# Boundary between diffusional and power-law creep in a film

## Statement

A film of thickness $h$ and grain size $d$ carries an equibiaxial tensile stress $s>0$. It creeps by grain-boundary diffusion and by dislocation motion, and the two in-plane strain rates add:

$$\dot\varepsilon_{\rm gb}=\frac{B\,s}{d\,h^2},\qquad \dot\varepsilon_{\rm pl}=C\,s^n. \tag{1}$$

At fixed temperature, let $B$ and $C$ be positive and independent of $s$, $d$ and $h$, and let $n>1$. The rates are then equal at the single stress

$$s^*=\left[\frac{B}{C\,d\,h^2}\right]^{1/(n-1)}. \tag{2}$$

Diffusional creep is the faster mechanism below $s^*$ and power-law creep above it. A thinner film or a smaller grain raises $s^*$ and so enlarges the diffusional field of the mechanism map.

## Proof

Dividing the two rates gives

$$\frac{\dot\varepsilon_{\rm pl}}{\dot\varepsilon_{\rm gb}}=\frac{C\,d\,h^2}{B}\,s^{n-1}=\left(\frac{s}{s^*}\right)^{n-1}. \tag{3}$$

For $n>1$ this ratio rises monotonically from zero to infinity and passes through 1 at $s^*$. By (2), $s^*$ increases when $dh^2$ decreases.

## One-grain model

One grain with one deformation mode reproduces (1) under the following premises.

1. The film is a periodic array of square columnar grains of side $d$. Strains are small, so $d$ and $h$ are constant.
2. Each grain strains uniformly and slides without friction on the substrate. Its faces stay plane and vertical, so each boundary opens at a rate $\dot u$ independent of the depth $z$. The stress conjugate to this mode is the thickness average $s$ of the normal stress $\sigma(z)$ on a face.
3. The unpassivated surface $z=0$ is a flat, ideal source of atoms at zero chemical potential. In a boundary the chemical potential is $\mu=-\Omega\sigma$, with $\Omega$ the atomic volume. No atoms cross the substrate plane $z=h$.
4. The grain interior flows by the von Mises rule under the principal stresses $(s,s,0)$. Its equivalent strain rate is $\dot\varepsilon_0(\sigma_e/\sigma_0)^n$, where $\sigma_e$ is the equivalent stress and $\dot\varepsilon_0$, $\sigma_0$ are constants.

**Diffusional rate.** Let $\delta D$ be the boundary width times its diffusivity. The flux of atoms per unit length of boundary is

$$J=-\frac{\delta D}{\Omega k_BT}\frac{d\mu}{dz}=\frac{\delta D}{k_BT}\,\sigma'.$$

Conservation of atoms gives $\dot u=-\Omega J'=-\kappa\sigma''$, with $\kappa=\delta D\,\Omega/k_BT$. The conditions at the surface and the substrate require $\sigma(0)=0$ and $\sigma'(h)=0$, so

$$\sigma(z)=\frac{\dot u}{\kappa}\left(hz-\frac{z^2}{2}\right),\qquad s=\frac1h\int_0^h\sigma\,dz=\frac{\dot u\,h^2}{3\kappa}.$$

There is one boundary per length $d$ in each in-plane direction. Hence $\dot\varepsilon_{\rm gb}=\dot u/d=3\kappa s/(dh^2)$, and $B=3\kappa$.

**Dislocation rate.** In plane stress $\sigma_e^2=\sigma_1^2-\sigma_1\sigma_2+\sigma_2^2$. At $\sigma_1=\sigma_2=s$ this gives $\sigma_e=s$ and $\partial\sigma_e/\partial\sigma_1=1/2$. The in-plane rate is therefore half the equivalent rate, and $C=\dot\varepsilon_0/(2\sigma_0^n)$.

**Boundary.** Equating the two rates gives

$$s^*=\sigma_0\left[\frac{6\,\delta D\,\Omega\,\sigma_0}{k_BT\,\dot\varepsilon_0\,d\,h^2}\right]^{1/(n-1)}. \tag{4}$$

## Crossing the boundary during relaxation

Let the substrate hold the total in-plane strain fixed, so that $\dot s/Y+\dot\varepsilon_{\rm gb}+\dot\varepsilon_{\rm pl}=0$, with $Y$ the biaxial modulus. Take cubic grains with a (001) film plane. Zero stress normal to the film makes the normal elastic strain $-2C_{12}/C_{11}$ times the in-plane one, so $Y=C_{11}+C_{12}-2C_{12}^2/C_{11}$.

With $x=s/s^*$ and $t_0=dh^2/(YB)$,

$$t_0\,\dot x=-x-x^n.$$

The substitution $w=x^{1-n}$ gives the linear equation $t_0\dot w=(n-1)(w+1)$. Starting from $x_i=s_i/s^*$,

$$x(t)=\left[\left(1+x_i^{1-n}\right)e^{(n-1)t/t_0}-1\right]^{-1/(n-1)}.$$

A film with $s_i>s^*$ enters the diffusional field at

$$t^*=\frac{t_0}{n-1}\ln\frac{2}{1+x_i^{1-n}}<\frac{t_0\ln 2}{n-1}. \tag{5}$$

## Numbers for a model copper film

The film is unpassivated, with $h$ = 200 nm, at 300 °C. The compiled room-temperature constants of Cu (Blaschke), $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa, are assumed to hold at this temperature and give $Y$ = 115 GPa.

The following parameters are assumed, so the results belong to the model and are not measured properties of copper:

- grain size $d$ = 400 nm and atomic volume $\Omega$ = 1.2 × 10⁻²⁹ m³;
- $\delta D$ = 10⁻²⁴ m³/s;
- $n$ = 5 and $\dot\varepsilon_0$ = 10⁻⁵ s⁻¹ at $\sigma_0$ = 100 MPa;
- initial stress $s_i$ = 300 MPa.

Then $B$ = 4.55 × 10⁻³³ m³/(Pa s), and (4) gives $s^*$ = 154 MPa. At this stress each mechanism contributes 4.39 × 10⁻⁵ s⁻¹. The time scale is $t_0$ = 30.6 s, and the film crosses the boundary at $t^*$ = 4.78 s. By (5), the crossing time stays below 5.30 s for any initial stress above $s^*$.

Equating the two rates gives the boundary (4) of the mechanism map, plotted here against $h$ for $d$ = 200, 400 and 800 nm, at 300 °C with $n$ = 5 and the other parameters as above. Diffusional creep is faster below each sloping line and power-law creep above it, so a thinner film or a smaller grain enlarges the diffusional field. The model film starts at $s_i$, relaxes down the vertical line and enters that field where it meets the middle boundary, at 154 MPa.

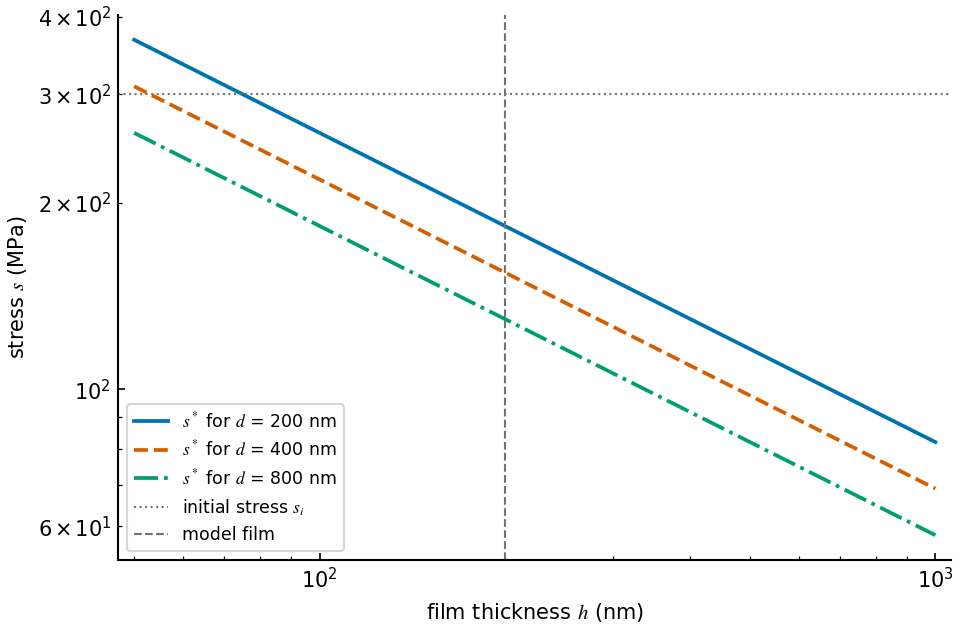

The table varies the geometry. Its last column is the diffusional share of the total rate, $f=1/[1+(s/s^*)^{n-1}]$ from (3), at $s=\sigma_0$.

| $h$ (nm) | $d$ (nm) | $s^*$ (MPa) | $f$ |
|---|---|---|---|
| 400 | 400 | 109 | 0.587 |
| 200 | 400 | 154 | 0.850 |
| 200 | 200 | 184 | 0.919 |
| 100 | 400 | 218 | 0.958 |

## Comparison with the general statement

Equation (4) is (2) with $B=3\,\delta D\,\Omega/k_BT$ and $C=\dot\varepsilon_0/(2\sigma_0^n)$. The numerical factors in $B$ and $C$ come from the model's premises and set the position of the boundary. Its slopes on logarithmic axes follow from (2) whatever these factors are:

$$\frac{\partial\ln s^*}{\partial\ln d}=-\frac{1}{n-1},\qquad \frac{\partial\ln s^*}{\partial\ln h}=-\frac{2}{n-1}.$$

Accordingly, halving $d$ in the table multiplies $s^*$ by 1.19, and halving $h$ multiplies it by 1.41.

These slopes use the premise that $B$ and $C$ are independent of size. If instead $C\propto h^m$, equation (2) still holds, but the thickness slope becomes $-(2+m)/(n-1)$. Thinning then enlarges the diffusional field for $m>-2$ and shrinks it for $m<-2$.